# Incremental film stress from the slope of curvature

**Conventions and premises.** A substrate occupies $-h_s\le z\le 0$, and a flat-topped film grows on it in $0\le z\le h_f$. The plate carries no external load and is kept at constant temperature. It is much wider than it is thick, and the region near its edge is left out. The substrate is linearly elastic, slopes are small, normals stay straight, and the normal stress $\sigma_{zz}$ vanishes.

The in-plane stress is equibiaxial, with tension counted as positive. The symbol $\sigma(z,h_f)$ denotes the film stress at height $z$, averaged over the plane, at the moment when the film has thickness $h_f$. The curvature $k$ is the same in all in-plane directions and is positive when the film lies on the concave side. The in-plane strain of the substrate is then

$$\varepsilon(z)=\varepsilon_0-kz. \tag{1}$$

Both $\varepsilon_0$ and $k$ are measured from the state before deposition. An oxide on the substrate is counted as part of it, with the same modulus and with a mismatch strain that stays constant, so that its own stress makes no contribution to $k$.

## Problem 1. Biaxial moduli

The biaxial modulus $M$ is the ratio of in-plane stress to in-plane strain in an equibiaxial state with zero normal stress. Find $M$ for a cubic crystal with (a) a (001) surface and (b) a (111) surface.

(c) Evaluate $M_s$ for a Si(001) substrate and $M_f$ for a silver film whose grains are assumed to have (111) surfaces. The compiled values for silicon (Oses 2018) are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa. Those for silver at room temperature (Blaschke) are $C_{11}$ = 123.99 GPa, $C_{12}$ = 93.67 GPa and $C_{44}$ = 46.12 GPa.

**Solution.** Let $\varepsilon$ be the in-plane strain and $\varepsilon_n$ the strain along the normal.

(a) The condition $\sigma_{zz}=2C_{12}\varepsilon+C_{11}\varepsilon_n=0$ fixes $\varepsilon_n=-2C_{12}\varepsilon/C_{11}$. The in-plane stress is $(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_n$, so

$$M_{001}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}. \tag{2}$$

(b) In the cube axes the normal is $\mathbf n=(1,1,1)/\sqrt3$, and the strain tensor is $\varepsilon\,\delta_{ij}+(\varepsilon_n-\varepsilon)n_in_j$. Its diagonal components are $(2\varepsilon+\varepsilon_n)/3$ and its off-diagonal components are $(\varepsilon_n-\varepsilon)/3$. With $C_0=C_{11}+2C_{12}$, the diagonal and off-diagonal stress components are

$$p=\tfrac13C_0(2\varepsilon+\varepsilon_n),\qquad q=\tfrac23C_{44}(\varepsilon_n-\varepsilon).$$

The stress tensor $(p-q)\delta_{ij}+3q\,n_in_j$ has the value $p+2q$ along the normal and $p-q$ in the plane. Setting $p+2q=0$ gives $\varepsilon_n-\varepsilon=-3C_0\varepsilon/(C_0+4C_{44})$. The in-plane stress is then $-3q$, so

$$M_{111}=\frac{6C_0C_{44}}{C_0+4C_{44}}. \tag{3}$$

Neither the stress nor the strain changes under a rotation about $\mathbf n$. Equation (3) therefore also holds for a film of (111) grains with arbitrary in-plane orientations.

(c) Equation (2) gives $M_s$ = 180 GPa, and equation (3) gives $M_f$ = 174 GPa.

## Problem 2. What the curvature measures

The film has an arbitrary stress profile. Its force per unit width and its moment per unit width about $z=0$ are

$$F=\int_0^{h_f}\sigma\,dz,\qquad Q=\int_0^{h_f}z\,\sigma\,dz.$$

(a) Find $k$ in terms of $F$ and $Q$. (b) Take the thin-film limit. (c) For a Si(001) substrate of thickness 0.2 mm, find the curvature produced by $F$ = 1 N/m.

**Solution.** (a) The substrate stress is $M_s\varepsilon(z)$. Because the plate is free, the total force and the total moment on a cross-section vanish. Integrating equation (1) over the substrate gives

$$M_s\left(\varepsilon_0h_s+\tfrac12kh_s^2\right)+F=0,$$

$$-M_s\left(\tfrac12\varepsilon_0h_s^2+\tfrac13kh_s^3\right)+Q=0.$$

The second equation yields $\varepsilon_0=-\tfrac23kh_s+2Q/(M_sh_s^2)$. Inserting this into the first gives

$$\frac{M_sh_s^2}{6}\,k=F+\frac{2Q}{h_s}=\int_0^{h_f}\sigma\left(1+\frac{2z}{h_s}\right)dz. \tag{4}$$

(b) The weight $1+2z/h_s$ differs from 1 by at most $2h_f/h_s$. For $h_f\ll h_s$ it is replaced by 1, which gives Stoney's relation

$$Kk=F=\int_0^{h_f}\sigma(z,h_f)\,dz,\qquad K\equiv\frac{M_sh_s^2}{6}. \tag{5}$$

A tensile film force gives a positive curvature. Equation (5) contains no elastic constant of the film, and two profiles with the same integral give the same curvature.

(c) For this substrate, which is used in all later problems, $K$ = 1201 N. The curvature is $F/K$ = 8.32 × 10⁻⁴ m⁻¹.

## Problem 3. Slope and secant of the curvature record

The curvature is recorded as a function of $h_f$. Define the incremental stress as the stress of the material that has just been added, $s(h_f)=\sigma(h_f,h_f)$.

(a) Find $dk/dh_f$ for a thin film in general. (b) Specialise to buried layers that keep their stress. (c) Find what $k/h_f$ measures and relate it to $s$. (d) Interpret the difference of two curvature readings.

**Solution.** (a) In equation (5) the thickness appears in the upper limit and in the integrand. For a differentiable profile, Leibniz's rule gives

$$K\frac{dk}{dh_f}=s(h_f)+\int_0^{h_f}\frac{\partial\sigma(z,h_f)}{\partial h_f}\,dz. \tag{6}$$

The first term is the force brought in by new material per unit of added thickness. The second is the change of force in the material already present.

(b) If buried layers keep their stress, $\partial\sigma/\partial h_f=0$. Each layer then retains the value with which it was laid down, $\sigma(z,h_f)=s(z)$, and the integral in equation (6) vanishes:

$$\boxed{\,s(h_f)=\frac{M_sh_s^2}{6}\,\frac{dk}{dh_f}\,} \tag{7}$$

Under these premises the slope of the record at thickness $z$ gives the stress at height $z$ in the finished film.

(c) Dividing equation (5) by $h_f$ gives

$$\bar\sigma(h_f)\equiv\frac1{h_f}\int_0^{h_f}\sigma\,dz=\frac{M_sh_s^2}{6}\,\frac{k}{h_f}. \tag{8}$$

The secant $k/h_f$ thus measures the thickness-averaged stress, whether or not the buried layers change. Differentiating $Kk=h_f\bar\sigma$ and using equation (7) gives, for unchanging buried layers,

$$s=\bar\sigma+h_f\frac{d\bar\sigma}{dh_f}. \tag{9}$$

The curvature is therefore stationary where $s=0$, whereas the average stress is stationary where $s=\bar\sigma$. The average falls whenever the new material has a lower stress than the average, even if that stress is tensile.

(d) Integrating equation (7) between two thicknesses $h_a<h_b$ gives

$$K\,\frac{k(h_b)-k(h_a)}{h_b-h_a}=\frac1{h_b-h_a}\int_{h_a}^{h_b}s(z)\,dz. \tag{10}$$

The difference quotient measures the mean stress of the layer added between the readings. The stress of the material below $h_a$ drops out, provided it stays constant between them.

## Problem 4. How thin the film has to be

Each new layer stretches and bends the plate, and so strains the buried film elastically. Let a continuous film of modulus $M_f$ respond in this way, with no other change in its buried layers.

(a) Find $dk/dh_f$ for any $\eta=h_f/h_s$, with $m=M_f/M_s$. (b) Expand the result to first order in $\eta$ and identify the terms. (c) Evaluate the correction to equation (7) for 300 nm of silver on the substrate of Problem 2.

**Solution.** (a) Let $M(z)$ equal $M_s$ in the substrate and $M_f$ in the film. Integration over the whole plate gives

$$A=\int M\,dz=M_sh_s(1+m\eta),$$

$$B=\int Mz\,dz=\tfrac12M_sh_s^2(m\eta^2-1),$$

$$D=\int Mz^2\,dz=\tfrac13M_sh_s^3(1+m\eta^3).$$

A new layer adds the force $s\,dh_f$ at height $h_f$. The existing plate responds with the strain increment $d\varepsilon_0-z\,dk$. To first order in $dh_f$, the balances of force and moment read

$$A\,d\varepsilon_0-B\,dk+s\,dh_f=0,$$

$$B\,d\varepsilon_0-D\,dk+s\,h_f\,dh_f=0.$$

Eliminating $d\varepsilon_0$ gives $dk/dh_f=s\,(Ah_f-B)/(AD-B^2)$. On inserting $A$, $B$ and $D$ this becomes

$$K\frac{dk}{dh_f}=s\,g,\qquad g=\frac{1+2\eta+m\eta^2}{1+4m\eta+6m\eta^2+4m\eta^3+m^2\eta^4}. \tag{11}$$

(b) The expansion is

$$g=1+2\eta-4m\eta+O(\eta^2).$$

The term $2\eta$ is the extra weight that equation (4) gives to a layer at $z=h_f$. To identify the other term, note that for $\eta\to0$ the two balances give $d\varepsilon_0=-4s\,dh_f/(M_sh_s)$. The buried film then changes its force by $M_fh_f\,d\varepsilon_0=-4m\eta\,s\,dh_f$. The term $-4m\eta$ is therefore the elastic response of the buried layers. Both corrections are small when $h_f\ll h_s$ and $M_fh_f\ll M_sh_s$, and these two conditions define a thin film in equation (7).

(c) Here $m$ = 0.964 and $\eta$ = 0.00150. Equation (11) gives $1-g$ = 0.28 %, the fraction by which equation (7) underestimates the magnitude of $s$ at this thickness. The remaining problems use the thin-film limit $g=1$.

## Problem 5. Buried layers that relax

A model film grows at a constant rate $v=dh_f/dt$. Every layer is laid down with the same stress $s_0$ and then relaxes according to $\partial\sigma/\partial t=-\sigma/\tau$, whether or not deposition continues.

(a) Find the curvature record and its slope. (b) Find a film with unchanging buried layers that gives the same record. (c) Show how an interruption of growth distinguishes the two films and recovers $s_0$.

**Solution.** (a) The layer at height $z$ has the age $(h_f-z)/v$. With $\ell=v\tau$, its stress is

$$\sigma(z,h_f)=s_0\,e^{-(h_f-z)/\ell}.$$

Equation (5) then gives

$$Kk=s_0\ell\left(1-e^{-h_f/\ell}\right),\qquad K\frac{dk}{dh_f}=s_0\,e^{-h_f/\ell}. \tag{12}$$

The slope decays towards zero although new material keeps arriving with the stress $s_0$. The difference is the integral in equation (6), which here equals $-F/\ell$.

(b) A film whose layers keep the stress $s(z)=s_0e^{-z/\ell}$ has the same force at every thickness, and hence the same record. Its stress has the largest magnitude at the substrate, whereas that of the relaxing film has the largest magnitude at the surface. A single record $k(h_f)$ therefore cannot establish the premise of equation (7).

(c) When deposition stops, the curvature of the film in (b) stays constant. That of the relaxing film starts to change at the rate $K(dk/dt)_{\rm stop}=-F/\tau$. Dividing this rate by $v$ gives $-F/\ell$, the buried-layer term of equation (6). Subtracting it from the slope leaves

$$K\left[\frac{dk}{dh_f}-\frac1v\left(\frac{dk}{dt}\right)_{\rm stop}\right]=s_0e^{-h_f/\ell}+s_0\left(1-e^{-h_f/\ell}\right)=s_0. \tag{13}$$

This correction rests on the premise that the buried layers relax by the same law with and without deposition.

## Problem 6. Coalescence of silver islands on oxidised silicon

Model the silver islands as square blocks of height $h_f$, modulus $M_f$ and assumed side $L$ = 100 nm. Isolated blocks are free of stress. Neighbours join when the gap between them has narrowed to an assumed width $\delta$ = 0.2 nm. In joining, each block stays centred on its site and stretches uniformly and elastically in both in-plane directions. The substrate holds each joined patch at its rim. Joining replaces two free side faces by one grain boundary and releases an assumed energy per boundary area of $\Gamma$ = 1 J/m². Work to lowest order in $\delta/L$.

(a) Find the stress $\sigma_c$ of a joined patch, and check that joining lowers the energy.

(b) Coalescence runs between the assumed thicknesses $h_1$ = 10 nm and $h_2$ = 20 nm. The joined fraction of the area is assumed to be

$$\phi=3u^2-2u^3,\qquad u=\frac{h_f-h_1}{H},\qquad H=h_2-h_1.$$

New material takes the stress of the block on which it lands. Find $s$, $\bar\sigma$ and $K\,dk/dh_f$, and compare them halfway through coalescence.

(c) Find the curvature and its slope at $h_2$.

**Solution.** (a) Closing the gaps requires the strain $\delta/L$ in both directions, so

$$\sigma_c=M_f\frac{\delta}{L}. \tag{14}$$

For the model, $\sigma_c$ = 348 MPa. The elastic energy density of an equibiaxial state is $M_f(\delta/L)^2$, and a block has the volume $L^2h_f$. Each block shares four boundaries with its neighbours, which makes two boundaries of area $Lh_f$ per block. The energy change per block is

$$\Delta E=M_f\delta^2h_f-2\Gamma Lh_f.$$

It is negative for $\delta<\sqrt{2\Gamma L/M_f}$ = 1.07 nm. The assumed gap satisfies this condition.

(b) A patch that joins becomes stressed through its whole height. The stress averaged over the plane is therefore $\sigma(z,h_f)=\sigma_c\phi(h_f)$ at every $z$, and

$$s=\bar\sigma=\sigma_c\phi,\qquad Kk=\sigma_c\,\phi\,h_f.$$

Differentiation gives

$$K\frac{dk}{dh_f}=\sigma_c\phi+\sigma_ch_f\frac{6u(1-u)}{H}. \tag{15}$$

The last term is the integral in equation (6). It is the force gained by silver that was deposited earlier and is stretched as its island joins.

Halfway through coalescence $u=\phi=1/2$ and $h_f=h_m=(h_1+h_2)/2$, so

$$K\frac{dk}{dh_f}=\sigma_c\left(\frac12+\frac{3h_m}{2H}\right).$$

At $h_m$ = 15 nm this equals 956 MPa. New material contributes $s$ = 174 MPa, and the buried silver contributes 782 MPa. The sum exceeds $\sigma_c$, the largest stress anywhere in the model film. Between $h_1$ and $h_2$ the premise of equation (7) is not met, and the slope overstates the stress of new material. Equation (8) still gives the average stress.

(c) At $h_2$ we have $u=\phi=1$, and the last term of equation (15) vanishes. The curvature is $k_2=\sigma_ch_2/K$ = 0.00579 m⁻¹. Its slope is $b_2=\sigma_c/K$ = 2.89 × 10⁵ m⁻².

## Problem 7. The silver film after coalescence

Beyond $h_2$ the film of Problem 6 is continuous, and its buried layers are assumed to keep their stress. Take as its curvature record the model function

$$k(h_f)=k_2+b\,(h_f-h_2)+(b_2-b)\,\lambda\left[1-e^{-(h_f-h_2)/\lambda}\right], \tag{16}$$

with an assumed decay length $\lambda$ = 15 nm and an assumed final slope $b$ = −5.0 × 10⁴ m⁻². This function continues the value and the slope found at $h_2$.

(a) Find $s$ and $\bar\sigma$, and tabulate them up to 300 nm. (b) Find the thicknesses at which each changes sign. (c) Find the mean stress of the layer between 60 nm and 100 nm from the two curvature readings. (d) Describe the stress profile of the film at a thickness of 100 nm.

**Solution.** (a) The film is thin by Problem 4, and its buried layers now keep their stress, so equation (7) applies for $h_f\ge h_2$. It gives

$$s(h_f)=s_\infty+(\sigma_c-s_\infty)\,e^{-(h_f-h_2)/\lambda}, \tag{17}$$

where $s_\infty=Kb$ = −60.1 MPa. Equation (8) gives

$$\bar\sigma(h_f)=\frac{\sigma_ch_2+s_\infty(h_f-h_2)+(\sigma_c-s_\infty)\lambda\left[1-e^{-(h_f-h_2)/\lambda}\right]}{h_f}. \tag{18}$$

The values for the model are:

| $h_f$ (nm) | $k$ (m⁻¹) | $s$ from the slope (MPa) | $\bar\sigma$ from the secant (MPa) |
|---|---|---|---|
| 20 | 0.00579 | 348 | 348 |
| 30 | 0.00776 | 149 | 311 |
| 60 | 0.00852 | −31.8 | 171 |
| 100 | 0.00685 | −58.1 | 82.3 |
| 200 | 0.00187 | −60.1 | 11.3 |
| 300 | −0.00313 | −60.1 | −12.5 |

Since $s$ decreases steadily from $\sigma_c$, each new layer has a lower stress than all the silver beneath it. Hence $s<\bar\sigma$ for $h_f>h_2$, and by equation (9) the average falls. Both quantities tend to $s_\infty$. The incremental stress approaches it exponentially, while at large thickness equation (18) gives $\bar\sigma-s_\infty\simeq(\sigma_c-s_\infty)(h_2+\lambda)/h_f$.

(b) Setting $s=0$ in equation (17) gives

$$h^*=h_2+\lambda\ln\frac{\sigma_c-s_\infty}{-s_\infty}.$$

The value is $h^*$ = 48.7 nm. The curvature has its maximum there, and the average stress is still 214 MPa.

The average changes sign where $k=0$. Beyond $h^*$ the curvature decreases steadily and without bound, so there is one such thickness. Solving equation (16) numerically gives $h_0$ = 237 nm. Between $h^*$ and $h_0$ the new silver is compressive while the film as a whole is tensile.

The incremental stress drops quickly through zero at $h^*$ and levels off at $s_\infty$, while the average lags far behind and stays tensile up to $h_0$. The two curves are equations (17) and (18), drawn from their common value $\sigma_c$ = 348 MPa at $h_2$ = 20 nm, with $\lambda$ = 15 nm and $s_\infty$ = −60.1 MPa.

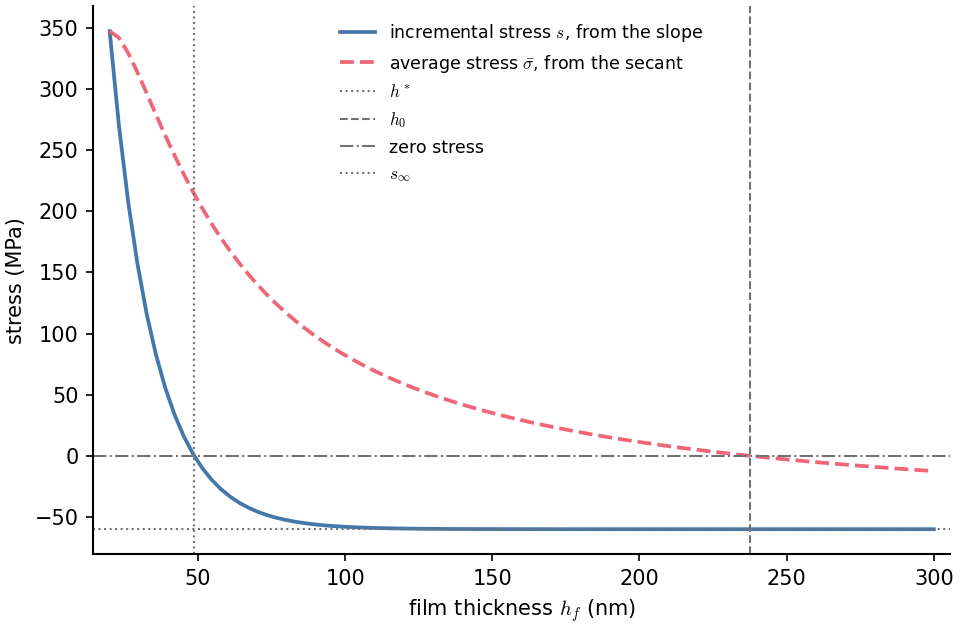

(c) Equation (10), applied to the two tabulated curvatures, gives −50.2 MPa. This lies between the incremental stresses at the two ends of the layer. The secant gives a tensile average at both readings, although the layer added between them is compressive.

(d) The silver below $h_2$ carries the coalescence stress $\sigma_c$ = 348 MPa. Above $h_2$ the profile is $s(z)$ from equation (17), tensile up to $h^*$ and compressive from there to the surface. At $h_f$ = 100 nm the secant $k/h_f$ gives the average of this profile, a tension of 82.3 MPa. The slope $dk/dh_f$ gives the stress of the silver being added to the model film, a compression of 58.1 MPa.